Six surface profiles on a ring of four slopes (1 = down, 0 = up) exchange probability. Deposition fills a local minimum at rate $p$, and evaporation removes a local maximum at rate $q$. The curves solve the rate equations of this model for a surface that starts as 1010.

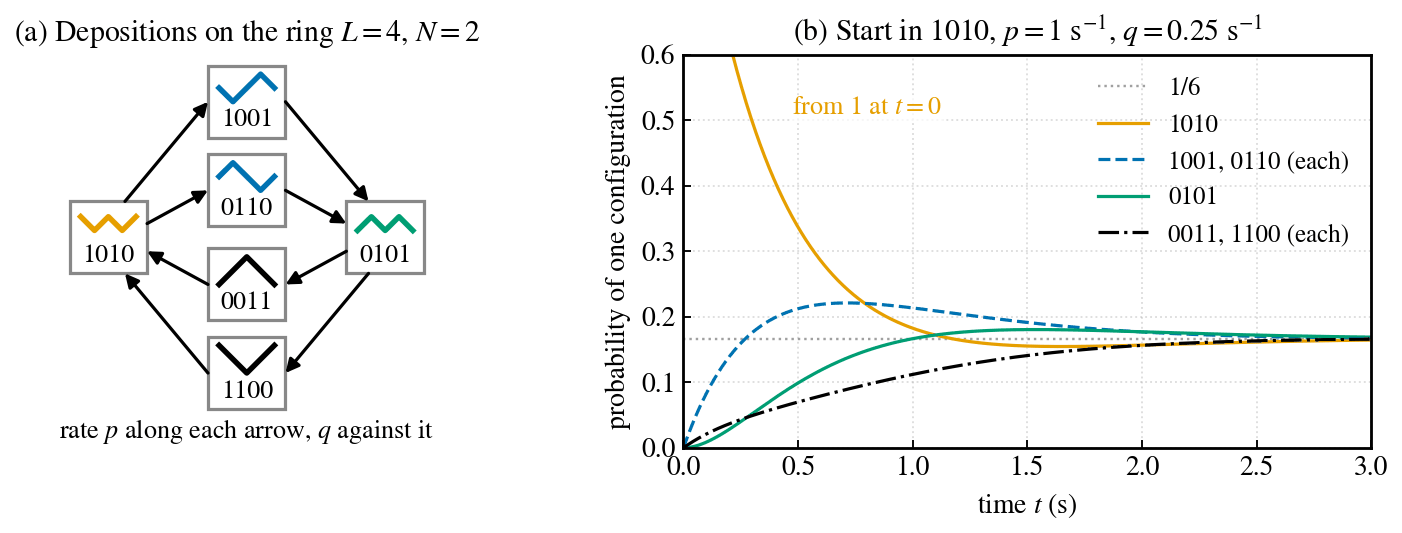

**Task.** In panel (b), three of the curves cross the dotted line at $1/6$. One of them proves, by its shape alone, that the final steady state is not an equilibrium. Which one?

**Reasoning.** In equilibrium, the flows between any two configurations cancel pair by pair. Since all six end at probability $1/6$, each link would then need equal rates in both directions, and every journey would be as likely as its reverse.

Now split a return to the start into two halves of duration $t$: out to some configuration $C$, then back. With reversible journeys both halves have probability $P_C(t)$, so

$$P_{\text{start}}(2t)=\sum_C P_C(t)^2\ \ge\ \frac16 ,$$

because six numbers that add up to 1 have a sum of squares of at least $1/6$. The starting configuration could never fall below the dotted line. **The orange curve does.**

The blue and teal crossings prove nothing by themselves. With equal rates both ways but weak links to the black pair, probability would first spread over the other four configurations, nearly $1/4$ each, and both curves would also rise above $1/6$.

**Check the size of the violation.** Near $t=0.8$ s, where orange meets blue, the readings give

$$3(0.22)^2+0.15^2+2(0.10)^2\approx0.19 .$$

Reversible journeys would require orange to have this value at 1.6 s. Compare it with the height of the curve there.

**What keeps the steady state steady?** Follow the arrows at 1010 in panel (a). Once all probabilities are $1/6$, every arrow carries a net flow of $(p-q)/6=0.125\ \mathrm{s^{-1}}$. Two arrows enter and two leave: the balance holds for the box, while no single link is balanced.